# Inelastic current and the fall of magnetoresistance

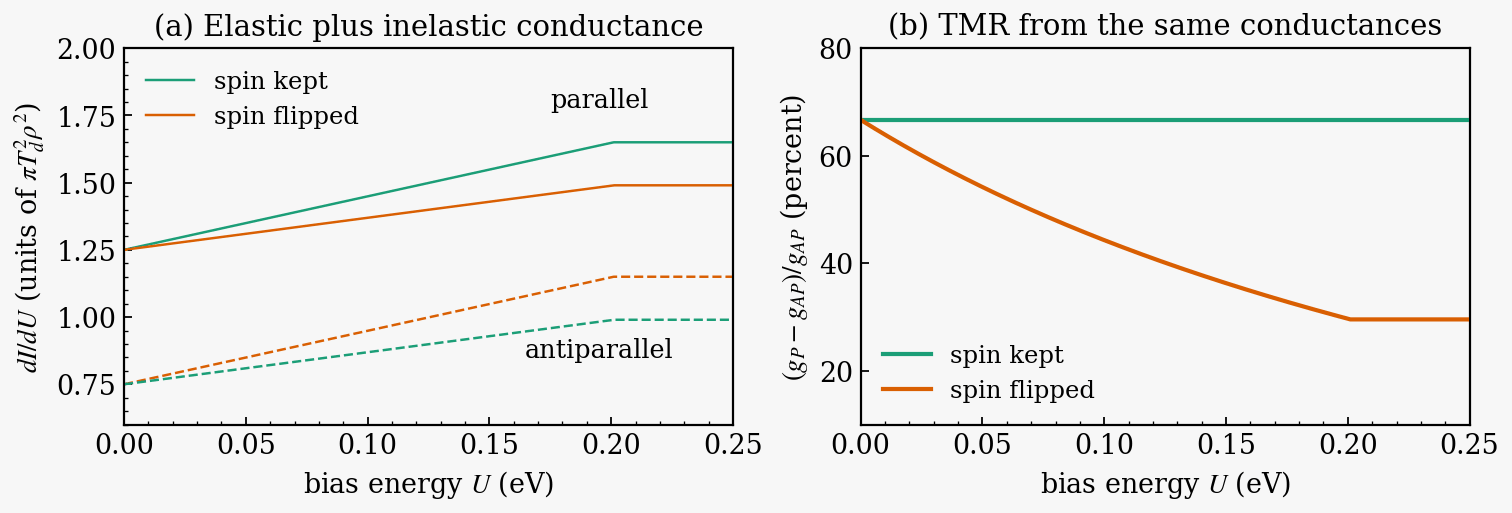

Fresh curves for a model tunnel junction: two identical ferromagnets, zero temperature, golden-rule rates. Solid lines in (a) are for parallel magnetizations, dashed for antiparallel. Panel (b) is the tunnelling magnetoresistance (TMR), their difference divided by the antiparallel conductance.

As the bias $U$ grows, electrons can lose energy to more and more excitations at the interfaces. By $0.20$ eV all of them are within reach, hence the kinks. In the orange case the excitations are magnons, and the electron flips its spin when it emits one. The teal case is a comparison I made up: same energies, same coupling strength, but the electron keeps its spin.

I expected any inelastic current to wash out the TMR. The teal line in (b) says no. Yet the teal conductances in (a) do rise, by about a third.

**Where does the extra current go?** From the left edge to the plateau, teal solid gains about 0.40 and teal dashed about 0.24. I then read the two orange gains. They are the same two numbers, on opposite lines. So both colours carry the same inelastic conductance when the two alignments are added together. Only its distribution differs.

**Why the swap?** The electrodes have a fixed spin polarization of 0.5: three quarters of the states are majority, one quarter minority. Tunnelling rates go as products of the densities at the two ends.

- Spin kept, parallel: majority to majority plus minority to minority, $\frac{9}{16}+\frac{1}{16}=\frac{10}{16}$.
- Spin kept, antiparallel: each electron joins a majority band to a minority one, $\frac{3}{16}+\frac{3}{16}=\frac{6}{16}$.

A flip exchanges these weights. At zero temperature magnons can only be emitted, which in the parallel case always turns a minority electron into a majority one. Either interface can do it, so the sum is $\frac{3}{16}+\frac{3}{16}$. In the antiparallel case one interface gives $\frac{9}{16}$ and the other $\frac{1}{16}$.

That explains the flat teal line. Its inelastic channel has the ratio $10:6$, exactly that of the elastic current at zero bias. Both conductances are multiplied by the same factor, and the TMR can't notice.

**Is the orange fall just dilution?** Quick test. Suppose the inelastic current were blind to alignment, as it would be if half the events flipped the spin and half kept it. Each configuration would then gain the average, 0.32:

$$\frac{(1.25+0.32)-(0.75+0.32)}{0.75+0.32}=\frac{0.50}{1.07}\approx 47\ \text{percent}.$$

Now compare that with the orange plateau in (b). Dilution accounts for only a little over half of the drop from zero bias. The rest is visible in (a): dilution would leave the distance between solid and dashed unchanged, but the orange pair closes up. The flip channel actively favours the antiparallel state. The teal pair, meanwhile, spreads apart, by just enough to hold its ratio.

So the rule I'm keeping is about ratios, not amounts. An added channel lowers the TMR if its parallel-to-antiparallel ratio is below that of the current already flowing. How much inelastic current there is sets the size of the effect, not its direction.

**For reading data:** the electrode polarization never changed here, yet the orange TMR fell. Feeding such a curve into the elastic formula would return a polarization that shrinks with bias. A real change of polarization could also lower the TMR, so that curve alone can't choose between the two.

**On the numbers:** the magnons are softer than those of bulk iron, so the fall comes early in bias. I also left out the static exchange between the electron and the interface spins. At this coupling strength it isn't small and would shift the parallel elastic conductance, so the percentages belong to this reduced model. The downward direction survives as long as the TMR starts out positive.